\textbf{Lecturer:} The smallest model of thermal runaway has one node: a channel at uniform temperature $T$, with heat capacity $C$, joined to ambient $T_0$ by a constant thermal resistance $R$. At fixed gate and drain voltages the current varies as $e^{-E/kT}$, where $k$ is Boltzmann's constant and neither $E>0$ nor the prefactor depends on $T$. If $P_0$ is the power dissipated at $T=T_0$,
\begin{equation}
C\frac{dT}{dt}=P(T)-\frac{T-T_0}{R},\qquad
P(T)=P_0\exp\left[\frac{E}{k}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right].
\end{equation}

\textbf{Student:} That power is bounded, while the cooling grows without limit. A steady state must exist, so what runs away?

\textbf{Lecturer:} One exists, but the cool one can disappear. Steady states satisfy
\begin{equation}\label{eq:steady}
RP_0=f(T)\equiv(T-T_0)\exp\left[-\frac{E}{k}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right].
\end{equation}
A small displacement from one evolves as $e^{\lambda t}$, with
\begin{equation}
\lambda=\frac{g-1}{RC},\qquad g=RP'(T)=\frac{E\,(T-T_0)}{kT^2},
\end{equation}
so it decays when $g<1$. Setting $g=1$ gives $kT^2-ET+ET_0=0$, whose roots for $E>4kT_0$ are
\begin{equation}\label{eq:roots}
T_c=\frac{E}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E}}\right],\qquad
T_h=\frac{E}{2k}\left[1+\sqrt{1-\frac{4kT_0}{E}}\right].
\end{equation}
States between them are unstable. Since $f'$ has the sign of $1-g$, $f$ has a maximum at $T_c$ and a minimum at $T_h$. Raise $P_0$ slowly at fixed $E$: once $RP_0$ exceeds $f(T_c)$, the cool state is gone and the model heats to a steady state above $T_h$. That jump is the runaway.

\textbf{Student:} And if the square root is imaginary?

\textbf{Lecturer:} The gain $g$ peaks at $T=2T_0$, where it equals $E/(4kT_0)$. For $E<4kT_0$ every steady state is therefore stable, and $T$ rises continuously with $P_0$.

\textbf{Student:} But a glass substrate is not one node. Why should $T_c$ survive a more general heat path?

\textbf{Lecturer:} Keep the channel as the single heated node and add any number of passive ones. Let the positive heat capacities form a diagonal matrix $M$, and the constant thermal conductances a symmetric positive-definite matrix $G$. If the unit vector $u$ selects the channel, its steady rise is $RP$ with $R=u^{\mathsf T}G^{-1}u$, so (\ref{eq:steady}) stands. Small displacements $v$ obey
\begin{equation}
M\frac{dv}{dt}=-\left(G-P'\,uu^{\mathsf T}\right)v,
\end{equation}
and stability is equivalent to the bracket being positive definite. The Cauchy--Schwarz inequality gives $(u^{\mathsf T}v)^2\le R\,v^{\mathsf T}Gv$, with equality at $v=G^{-1}u$. The condition is thus $RP'<1$ again, and the general limit equals the one-node $T_c$.

\textbf{Student:} Then why not simply quote a critical rise of $kT_0^2/E$?

\textbf{Lecturer:} That is the leading term for $x=kT_0/E\ll1$:
\begin{equation}
T_c-T_0=\frac{kT_0^2}{E}\left[1+2x+O(x^2)\right].
\end{equation}
Take a model zinc oxide transistor on glass at $T_0=300$~K, with assumed values $E=0.12$~eV and $R=10$~K/mW. Here $x=0.215$, below $1/4$, and (\ref{eq:roots}) gives $T_c=437$~K and $T_h=955$~K. The model's critical rise is 137~K, more than twice your estimate of 64.6~K.

\textbf{Student:} Surely better cooling raises $T_c$.

\textbf{Lecturer:} No, $R$ is absent from (\ref{eq:roots}). It sets the critical power, $(T_c-T_0)/R=13.7$~mW, reached at a bias that would dissipate $P_0=f(T_c)/R=3.20$~mW at ambient temperature. Halving $R$ doubles both powers and leaves $T_c$ unchanged.

The power $P_0=f(T)/R$ that gives a steady state at $T$ is plotted for $T_0=300$ K and $R=10$ K/mW, with our $E=0.12$ eV and with the borderline value $E=4kT_0=0.103$ eV. Our curve falls between $T_c$ and $T_h$, where the states are unstable, so once $P_0$ passes the maximum of 3.20 mW the model jumps along the horizontal line to the rising branch far above $T_h$. On the borderline curve the maximum and minimum have merged at $2T_0$, and the jump is gone.

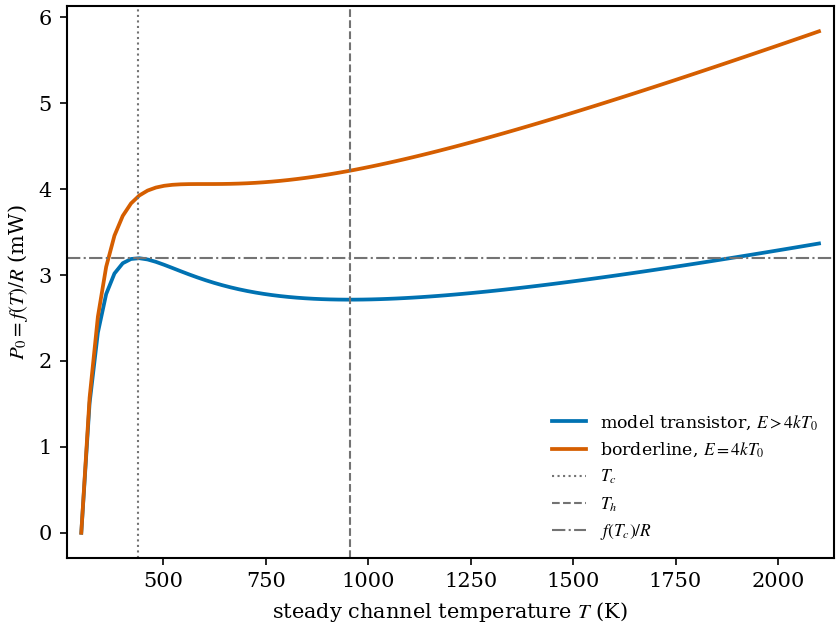

